Dear colleague,

A dipole moment taken from an auxiliary-field quantum Monte Carlo calculation carries a systematic error that depends on the estimator. I derive that error for you twice, first by expanding in energy eigenstates and then by integrating equations of motion in imaginary time. A model molecule supplies numbers, and the last section sets out what each route assumes.

## Conventions and estimators

Take a molecule with clamped nuclei, a fixed number of electrons and a finite orbital basis, so that the Hamiltonian $H$ is a finite Hermitian matrix. The observable $O$ is Hermitian; for you it is one Cartesian component of the dipole moment of a process-gas molecule such as H₂O. The orthonormal eigenstates $\Psi_n$ have energies $E_n$. The ground state $\Psi_0$ is non-degenerate, with a gap $\Delta>0$ to the next level. I write $\Delta_n=E_n-E_0$ and $O_{mn}=\langle\Psi_m|O|\Psi_n\rangle$, so the number you want is $O_{00}$. Imaginary times have the unit of inverse energy.

The normalised trial state $T$ has amplitudes $c_n=\langle\Psi_n|T\rangle$, with $c_0\neq0$. Split it as

$$\frac{T}{c_0}=\Psi_0+\epsilon\chi,\qquad \epsilon=\frac{\sqrt{1-|c_0|^2}}{|c_0|},\tag{1}$$

where $\chi$ is normalised and orthogonal to $\Psi_0$. Then $\epsilon\langle\Psi_n|\chi\rangle=c_n/c_0$ for $n\neq0$. I call $\epsilon$ the trial error, and orders in $\epsilon$ refer to $\epsilon\to0$ at fixed $\chi$. Two matrix elements recur:

$$a=\langle\chi|O|\Psi_0\rangle,\qquad b=\langle\chi|O|\chi\rangle-O_{00}.\tag{2}$$

The variational estimate is $O_T=\langle T|O|T\rangle$. The mixed and back-propagated estimates are

$$O_{\rm mix}=\frac{\langle T|O|\Psi_0\rangle}{\langle T|\Psi_0\rangle},\qquad O_{\rm BP}(\tau)=\frac{\langle T|e^{-\tau H}O|\Psi_0\rangle}{\langle T|e^{-\tau H}|\Psi_0\rangle},\tag{3}$$

and the extrapolated estimate is $O_{\rm ext}=2\,{\rm Re}\,O_{\rm mix}-O_T$. All averages are taken over infinitely many samples.

## The walk and its constraint

A step of length $\delta$ is represented as

$$e^{-\delta H}=\int dx\,p(x)\,G(x).\tag{4}$$

Here $x$ is a vector of auxiliary fields and $p$ is the standard normal density. $G(x)$ is a product of exponentials of one-body operators, with exponents at most linear in $x$, so it turns one Slater determinant into another. I take (4) as an equality, which leaves out time-step error.

The walk starts from determinants $\phi_0$ with positive weights $w_0$, chosen so that $\Phi_0=\sum w_0\,\phi_0/\langle T|\phi_0\rangle$ is proportional either to $T$ or to $\Psi_0$. Step $k$ draws $x_k$ from $p$ and sets $\phi_k=G_k\phi_{k-1}$ with $G_k=G(x_k-\bar x_k)$. The complex shift $\bar x_k$, the force bias, may depend on $\phi_{k-1}$. The importance factor of the step is

$$I_k=r_k\,e^{x_k\cdot\bar x_k-\bar x_k\cdot\bar x_k/2},\qquad r_k=\frac{\langle T|\phi_k\rangle}{\langle T|\phi_{k-1}\rangle},\tag{5}$$

and a whole path has the complex weight $W=w_0\prod_k p(x_k)I_k$.

Insert $O$ after $j$ steps, at time $t=j\delta$, and continue for $l$ further steps, a time $\tau=l\delta$. Back-propagation lets these later steps act on the bra, so that the path contributes the value

$$O_L=\frac{\langle T|G_{j+l}\cdots G_{j+1}\,O|\phi_j\rangle}{\langle T|\phi_{j+l}\rangle}.\tag{6}$$

A long bar denotes the unconstrained average, $\overline A=\int WA/\int W$, where the integral runs over all fields and includes the sum over initial walkers. In $W$ the ratios $r_k$ telescope to $\langle T|\phi_{j+l}\rangle/\langle T|\phi_0\rangle$, and $p(x_k)$ times the exponential in (5) equals $p(x_k-\bar x_k)$. The product $pG$ is an entire function with Gaussian decay, so the shifts can be undone one at a time, starting from the last. Equation (4) then gives

$$\overline{O_L}=\frac{\langle T|e^{-\tau H}Oe^{-tH}|\Phi_0\rangle}{\langle T|e^{-(\tau+t)H}|\Phi_0\rangle}.\tag{7}$$

The denominator is $\int W$. It is positive for either choice of $\Phi_0$, because $\langle T|\Phi_0\rangle=\sum w_0$ and the propagator is a positive operator. For $\Phi_0\propto\Psi_0$, (7) is $O_{\rm BP}(\tau)$ at any $t$.

The phaseless constraint replaces each $I_k$ by $|I_k|\max(0,\cos\theta_k)$, where $\theta_k=\arg r_k$. It drops a phase and inserts a cosine, and so multiplies $W$ by

$$K=\prod_k e^{-i\arg I_k}\max(0,\cos\theta_k).\tag{8}$$

The constrained estimate is $O_c=\int KWO_L/\int KW$. I assume that the overlaps with $T$ vanish at most on a set of paths of measure zero, that these integrals exist, and that some weight survives. Since $KW\ge0$, it follows that $\overline K>0$.

## The result

The errors of the three estimators are

$$O_{\rm mix}-O_{00}=\epsilon a,\tag{9}$$

$$O_{\rm ext}-O_{00}=-\epsilon^2b+\text{terms of order }\epsilon^3,\tag{10}$$

$$O_c-O_{00}=\left(\frac{c_1}{c_0}\right)^{*}O_{10}\,e^{-\tau\Delta_1}+\text{faster exponentials}+\mathcal B,\tag{11}$$

with the constraint bias

$$\mathcal B=\frac{\overline{KO_L}-\overline K\;\overline{O_L}}{\overline K}.\tag{12}$$

The label 1 belongs to the lowest excited state for which $c_n^*O_{n0}\neq0$; I assume that there is one and that its level is non-degenerate. In (11) either $\Phi_0\propto\Psi_0$, or $t\to\infty$ and $\mathcal B$ stands for its limit, which I assume to exist. Without the constraint, $K=1$ and $\mathcal B=0$.

## First route: expansion in eigenstates

**The mixed estimate.** By (1) the bra is $\langle T|=c_0^*(\langle\Psi_0|+\epsilon\langle\chi|)$. The factor $c_0^*$ cancels in (3), and what remains of the denominator is 1, because $\chi$ is orthogonal to $\Psi_0$. Hence

$$O_{\rm mix}=O_{00}+\epsilon a=O_{00}+\sum_{n\neq0}\left(\frac{c_n}{c_0}\right)^{*}O_{n0},$$

which is (9). If $[H,O]=0$, then $O\Psi_0$ satisfies the eigenvalue equation with energy $E_0$. It is therefore a multiple of $\Psi_0$, and $a=0$. A non-zero commutator is thus necessary for a first-order error, and the error is present whenever $\chi$ has a component along $O\Psi_0$.

**The extrapolated estimate.** In $O_T$ the trial error stands in both the bra and the ket. With $|c_0|^2=1/(1+\epsilon^2)$,

$$O_T=\frac{O_{00}+\epsilon(a+a^*)+\epsilon^2(b+O_{00})}{1+\epsilon^2},$$

so that

$$O_T-O_{00}=\frac{2\epsilon\,{\rm Re}\,a+\epsilon^2b}{1+\epsilon^2}.\tag{13}$$

The first-order term is twice the real part of the mixed error. Subtract (13) from $2\epsilon\,{\rm Re}\,a$ and it cancels:

$$O_{\rm ext}-O_{00}=\frac{-\epsilon^2b+2\epsilon^3\,{\rm Re}\,a}{1+\epsilon^2}.\tag{14}$$

Expansion in $\epsilon$ gives (10). The real part in the definition of $O_{\rm ext}$ is needed for a complex trial state, since $2O_{\rm mix}-O_T$ keeps the first-order imaginary part $2\epsilon\,{\rm Im}\,a$.

**Back-propagation.** For $\Phi_0\propto T$, the ket in (7) is proportional to

$$\Psi_0+\sum_{n\neq0}\frac{c_n}{c_0}\,e^{-t\Delta_n}\Psi_n .$$

This tends to $\Psi_0$ as $t\to\infty$, and the constant of proportionality cancels, so (7) tends to $O_{\rm BP}(\tau)$. Now expand the bra in (3). The numerator is $\sum_n c_n^*e^{-\tau E_n}O_{n0}$. In the denominator orthogonality leaves the single term $c_0^*e^{-\tau E_0}$. Their ratio is

$$O_{\rm BP}(\tau)-O_{00}=\sum_{n\neq0}\left(\frac{c_n}{c_0}\right)^{*}O_{n0}\,e^{-\tau\Delta_n}.\tag{15}$$

At $\tau=0$ this is the mixed error. Each of its terms decays at its own excitation energy, and the slowest one is the first term of (11).

Symmetry can remove terms from the sum. Let a unitary operator commute with $H$ and $O$, and choose the $\Psi_n$ as its eigenstates, with eigenvalues $s_n$. Then $O_{n0}=s_n^*s_0O_{n0}$, so states with $s_n\neq s_0$ drop out. The rate $\Delta_1$ can therefore exceed the gap $\Delta$.

The sum also has a simple bound. We have $\sum_{n\neq0}|c_n/c_0|^2=\epsilon^2$, and by completeness $\sum_{n\neq0}|O_{n0}|^2=\langle\Psi_0|O^2|\Psi_0\rangle-O_{00}^2\equiv\sigma^2$. No contributing exponential exceeds $e^{-\tau\Delta_1}$, so the Cauchy–Schwarz inequality gives

$$|O_{\rm BP}(\tau)-O_{00}|\le\epsilon\sigma\,e^{-\tau\Delta_1}.\tag{16}$$

If you want this error below a tolerance $\xi<\epsilon\sigma$, a time $\tau>\Delta_1^{-1}\ln(\epsilon\sigma/\xi)$ suffices.

**The constraint.** Divide the numerator and the denominator of $O_c$ by $\int W$. This gives $O_c=\overline{KO_L}/\overline K$, and therefore

$$O_c-\overline{O_L}=\frac{\overline{KO_L}-\overline K\;\overline{O_L}}{\overline K}=\mathcal B.$$

Adding (15) for the unconstrained part yields (11) and (12). The bias is a covariance between the constraint factor and the path value of the dipole, and it vanishes if either of them is the same on all paths.

## Second route: flow in imaginary time

This route treats the estimators as boundary values of one function of two times and obtains their differences by integrating its derivatives. It uses none of (13) to (16).

**The function and its corners.** Put $h=H-E_0$ and $\chi_s=e^{-sh}\chi$. The vector $\chi_s$ stays orthogonal to $\Psi_0$, and on that subspace $h\ge\Delta$. Hence

$$\frac{d}{ds}\|\chi_s\|^2=-2\langle\chi_s|h|\chi_s\rangle\le-2\Delta\|\chi_s\|^2,$$

which integrates to $\|\chi_s\|\le e^{-s\Delta}$. Since $h\chi_s=-d\chi_s/ds$, we also have $\int_0^\infty h\chi_s\,ds=\chi$. Define $T_s=e^{-sh}T/c_0=\Psi_0+\epsilon\chi_s$ and

$$f(s,t)=\frac{\langle T_s|O|T_t\rangle}{N},\qquad N=\langle T_s|T_t\rangle\ge1.\tag{17}$$

For $\Phi_0\propto T$, (7) is $f(\tau,t)$. Because $T_t\to\Psi_0$, we have $f(\tau,\infty)=O_{\rm BP}(\tau)$, and the four corners of the quadrant are

$$f(0,0)=O_T,\quad f(0,\infty)=O_{\rm mix},\quad f(\infty,0)=O_{\rm mix}^*,\quad f(\infty,\infty)=O_{00}.$$

**The equation of motion.** Introduce the running excess energy $\mathcal E=\langle T_s|h|T_t\rangle/N$. As $h\Psi_0=0$, it obeys $0\le\mathcal E\le\epsilon^2\|h\|e^{-(s+t)\Delta}$, where $\|h\|$ is the operator norm. The derivatives of the overlap are $\partial_sN=\partial_tN=-\mathcal EN$. Differentiating (17) gives

$$\partial_sf=-\frac{\langle T_s|(h-\mathcal E)\,O|T_t\rangle}{N}.\tag{18}$$

Go to the edge $t\to\infty$, where $\mathcal E\to0$, $N\to1$ and $T_t\to\Psi_0$. There $\langle T_s|h=\epsilon\langle\chi_s|h$ and $hO\Psi_0=[H,O]\Psi_0$, so the slope is $-\epsilon C(s)$ with $C(s)=\langle\chi_s|[H,O]|\Psi_0\rangle$. Integration from $\tau$ to infinity gives

$$O_{\rm BP}(\tau)-O_{00}=\epsilon\int_\tau^\infty C(s)\,ds.\tag{19}$$

Here you see the commutator as the source of the error: if it vanishes, the estimate does not move with $\tau$ and equals $O_{00}$ from the start. At $\tau=0$, write $C(s)=\langle h\chi_s|O|\Psi_0\rangle$ and use $\int_0^\infty h\chi_s\,ds=\chi$. The integral is then $a$, which proves (9).

**The long-time decay.** The Laplace transform of $C$ is a matrix element of the resolvent,

$$\int_0^\infty e^{-zs}C(s)\,ds=\langle\chi|(z+h)^{-1}hO|\Psi_0\rangle .$$

This is a rational function of $z$, and its poles are simple because $h$ is Hermitian. There is no pole at $z=0$, since the factor $h$ removes the ground-state component. The rightmost pole with a non-zero residue lies at $z=-\Delta_1$, and that residue is $\Delta_1\langle\chi|\Psi_1\rangle O_{10}$. On inverting the transform,

$$C(s)=\Delta_1\langle\chi|\Psi_1\rangle O_{10}\,e^{-s\Delta_1}+\text{faster exponentials}.$$

The integral in (19) cancels the factor $\Delta_1$, and $\epsilon\langle\chi|\Psi_1\rangle=(c_1/c_0)^*$. This is the first term of (11).

**The extrapolated estimate.** Differentiate (18) with respect to $t$. The derivative of $T_t/N$ is $-(h-\mathcal E)T_t/N$, and that of the excess energy is $\partial_t\mathcal E=-\langle T_s|(h-\mathcal E)^2|T_t\rangle/N$. The latter enters multiplied by $f$, and the two contributions combine to

$$\partial_t\partial_sf=\frac{\langle T_s|(h-\mathcal E)(O-f)(h-\mathcal E)|T_t\rangle}{N}.\tag{20}$$

The integral of a mixed derivative over the quadrant is the alternating sum of the corner values:

$$\int_0^\infty\!\!\int_0^\infty\partial_t\partial_sf\,ds\,dt=O_{00}-O_{\rm mix}-O_{\rm mix}^*+O_T=O_{00}-O_{\rm ext}.\tag{21}$$

Now count orders in (20). The ket is $(h-\mathcal E)T_t=\epsilon h\chi_t-\mathcal ET_t$. Its first term has a norm of at most $\epsilon\|h\|e^{-t\Delta}$, and its second is of order $\epsilon^2e^{-(s+t)\Delta}$. The bra behaves in the same way, with $s$ and $t$ exchanged. Uniformly in both times, $f-O_{00}$ is of order $\epsilon$ and $N-1$ is of order $\epsilon^2$. Therefore

$$\partial_t\partial_sf=\epsilon^2\langle h\chi_s|(O-O_{00})|h\chi_t\rangle+\text{terms of order }\epsilon^3e^{-(s+t)\Delta}.$$

The remainder is integrable over the quadrant. In the leading term each time integral turns $h\chi_s$ or $h\chi_t$ into $\chi$, which leaves $\epsilon^2b$. With (21) this proves (10). The error is of second order because the mixed derivative carries one factor of the trial error from each side.

**The constraint.** Switch it on continuously, by giving each path the weight $W[1+\eta(K-1)]$ with $0\le\eta\le1$. The estimate becomes

$$g(\eta)=\frac{\overline{O_L}+\eta\,\overline{(K-1)O_L}}{\nu(\eta)},\qquad \nu(\eta)=1+\eta(\overline K-1),$$

and runs from $g(0)=\overline{O_L}$ to $g(1)=O_c$. The denominator is positive throughout, because $\overline K>0$. In the quotient rule the terms linear in $\eta$ cancel, leaving

$$\frac{dg}{d\eta}=\frac{\overline{KO_L}-\overline K\;\overline{O_L}}{\nu(\eta)^2}.$$

Since $\int_0^1d\eta/\nu^2=1/\overline K$, the total change $g(1)-g(0)$ is the $\mathcal B$ of (12). Together with (19) this completes (11).

## A bias that outlasts back-propagation

Suppose that the constraint acts before the insertion of $O$ and is lifted afterwards. Dividing the later phase and cosine factors out of the weights achieves this, provided that none of those cosine factors is zero. The later steps then average to $e^{-\tau H}$, as in (7). The earlier steps produce a constrained ket, which I take to overlap the ground state and write as a multiple of $\Psi_0+\epsilon'\chi'$, with $\chi'$ normalised and orthogonal to $\Psi_0$. Multiplying out bra and ket gives

$$O_c=\frac{O_{00}+\epsilon\langle\chi_\tau|O|\Psi_0\rangle+\epsilon'\langle\Psi_0|O|\chi'\rangle+\epsilon\epsilon'\langle\chi_\tau|O|\chi'\rangle}{1+\epsilon\epsilon'\langle\chi_\tau|\chi'\rangle}.\tag{22}$$

As $\tau\to\infty$, $\chi_\tau$ vanishes and the error tends to $\epsilon'\langle\Psi_0|O|\chi'\rangle$. Back-propagation removes the error of the bra and leaves that of the ket at first order. At $\tau=0$, (22) is the constrained mixed estimate. If you extrapolate with it, the term linear in $\epsilon$ still cancels, but the term $2\epsilon'\,{\rm Re}\langle\Psi_0|O|\chi'\rangle$ remains.

## Numbers for a model molecule

Take a model of a polar process-gas molecule: two sites A and B a distance $d$ apart, each with one orbital and a core charge $+e$, sharing two electrons in a singlet. With the electron numbers $n_A$ and $n_B$, put $D=(n_A-n_B)/2$. The dipole component along the direction from A to B is $O=edD$. In the basis of both electrons on A, one on each site, and both on B, we have $D={\rm diag}(1,0,-1)$ and

$$H=\begin{pmatrix}U-v&-\sqrt2J&0\\-\sqrt2J&0&-\sqrt2J\\0&-\sqrt2J&U+v\end{pmatrix}.$$

The assumed parameters are a hopping energy $J$ = 3 eV, an on-site repulsion $U$ = 6 eV, a site-energy difference $v$ = 4 eV and a distance $d$ = 0.1 nm. Every number below belongs to this model, and none is a property of H₂O.

The trial state is the restricted Hartree–Fock determinant, with both electrons in the orbital $u=(u_A,u_B)$, where $u_A=\sqrt{(1+m)/2}$ and $u_B=\sqrt{(1-m)/2}$. Its energy, $U(1+m^2)/2-vm-2J\sqrt{1-m^2}$, is lowest at $m$ = 0.324, where $O_T$ = 1.56 debye. Diagonalising $H$ gives $O_{00}$ = 1.17 debye, $\Delta_1$ = 8.56 eV and $\Delta_2$ = 16.0 eV. The trial error is $\epsilon$ = 0.202, with $a$ = 1.05 debye and $b$ = −0.612 debye.

The first table follows from (13), (9) and (14). Its first row is the Hartree–Fock state, and each later row halves $\epsilon$ at fixed $\chi$. The errors are in debye.

| $\epsilon$ | variational | mixed | extrapolated |
|---|---|---|---|
| 0.202 | 0.382 | 0.211 | 0.0407 |
| 0.101 | 0.203 | 0.106 | 0.00833 |
| 0.0506 | 0.104 | 0.0529 | 0.00183 |
| 0.0253 | 0.0524 | 0.0264 | 4.25 × 10⁻⁴ |

Between the last two rows the mixed error halves, while the extrapolated error falls by a factor of 4.31. By (10) that factor tends to 4.

The plot below shows the three errors against $\epsilon$ on logarithmic axes, with $\chi$ held fixed, so that $a$ = 1.05 debye and $b$ = −0.612 debye throughout. At small $\epsilon$ the variational and mixed errors run parallel with slope 1, a factor of 2 apart, while the extrapolated error approaches the line $-\epsilon^2b$ of slope 2. At the Hartree–Fock value $\epsilon$ = 0.202, the cubic term in (14) still lifts the extrapolated error visibly above that line.

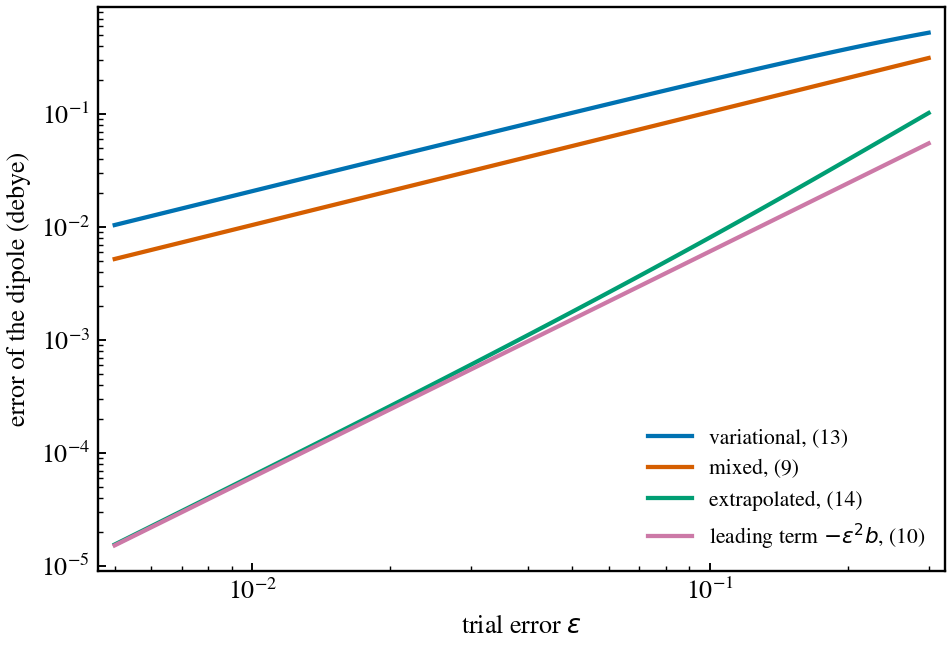

For back-propagation of the Hartree–Fock state, the two amplitudes in (15) are 0.309 debye and −0.0977 debye, and $\sigma$ = 2.63 debye. The second table gives the unconstrained error, again in debye. Its second row corresponds to one step of assumed length $\delta$ = 0.05 eV⁻¹.

| $\tau$ (eV⁻¹) | full sum (15) | first term of (11) | bound (16) |
|---|---|---|---|
| 0 | 0.211 | 0.309 | 0.532 |
| 0.05 | 0.158 | 0.202 | 0.347 |
| 0.2 | 0.0518 | 0.0558 | 0.0960 |
| 0.4 | 0.00992 | 0.0101 | 0.0173 |
| 0.8 | 3.29 × 10⁻⁴ | 3.29 × 10⁻⁴ | 5.66 × 10⁻⁴ |

In the last row the first term reproduces the sum to better than one part in a hundred. For a tolerance of 0.001 debye, the bound asks for $\tau$ above 0.733 eV⁻¹.

To isolate the constraint bias, start from the ground state itself. Take two walkers of weight 1/2, each with both electrons in the orbital $u+\zeta u_\perp$, where $u_\perp=(-u_B,u_A)$ and $\zeta=\zeta_R\pm i\zeta_I$. Along $T$ and its singly and doubly excited singlets, a walker has the components $(1,\sqrt2\zeta,\zeta^2)$. The mean of the pair is $(1,\sqrt2\zeta_R,\zeta_R^2-\zeta_I^2)$, which equals $\Psi_0/\langle T|\Psi_0\rangle$ for $\zeta_R$ = 0.0376 and $\zeta_I$ = 0.443.

Insert $O$ at $t=0$ and take one step of assumed length $\delta$ = 0.05 eV⁻¹, with

$$G(x)=e^{-\delta H_1/2}\,e^{i\kappa x(D-m)}\,e^{-\delta H_1/2},\qquad \bar x=-i\kappa\left(\frac{\langle T|D|\phi_0\rangle}{\langle T|\phi_0\rangle}-m\right).$$

Here $\kappa=\sqrt{2\delta U}$, and $H_1=H-U(D-m)^2$ is a one-body operator plus a constant. The Gaussian average of the middle factor is $e^{-\delta U(D-m)^2}$, so this step is a symmetric splitting of $e^{-\delta H}$. Both derivations of (12) rest on the path weights, and they hold for a split step as well.

Integration over $x$ without the constraint gives a dipole error of 0.1540 debye. The sum (15) at $\tau=\delta$ gives 0.1576 debye, and the difference between the two is the splitting error. With the constraint, $\overline K$ = 0.9997 and the error is 0.1564 debye, so $\mathcal B$ = 0.0025 debye. The ket at the insertion was the ground state, so this non-zero bias arises wholly in the back-propagated step.

## What each route assumes

**Both routes** take finite Hermitian matrices $H$ and $O$, a non-degenerate ground state, and a trial state that overlaps it. Equations (9) and (10) refer to the ket $\Psi_0$; for a constrained ket the mixed estimate is (22) at $\tau=0$. Equation (11) further takes the step (4) as an equality, infinitely many samples, a completed forward projection, and a non-degenerate level for state 1. Equation (12) takes the path integrals to exist and some weight to survive the constraint.

**The first route** uses the complete orthonormal set of eigenstates. It does not assume that the trial error is small: (13), (14), (15) and (16) hold for any $\epsilon$, and smallness enters when (14) is expanded to give (10). In the derivation of (9) and (14), the Hamiltonian does no more than single out $\Psi_0$. The excitation energies enter with the propagator. The step for the constraint is a division, and it requires $\overline K\neq0$.

**The second route** obtains (9), (10) and (19) without individual excited states. In their place it uses the inequality $h\ge\Delta$ on the subspace orthogonal to $\Psi_0$, together with a finite $\|h\|$; these make the time integrals converge and bound the remainder. It takes $\epsilon$ small in (20), and so it gives the order of the cubic term without its coefficient. A single excited state enters through the rightmost pole of the Laplace transform of $C$. The step for the constraint requires $\nu(\eta)\neq0$ along the whole interval, which $\overline K>0$ guarantees.

Neither route assumes that $K$ is close to 1, and in both the sign and size of $\mathcal B$ follow from evaluating the averages in (12). Increasing $\tau$ removes the exponential terms of (11), but by (22) a dipole that has converged in $\tau$ can still differ from $O_{00}$ at first order in the error of the constrained ket.

With best regards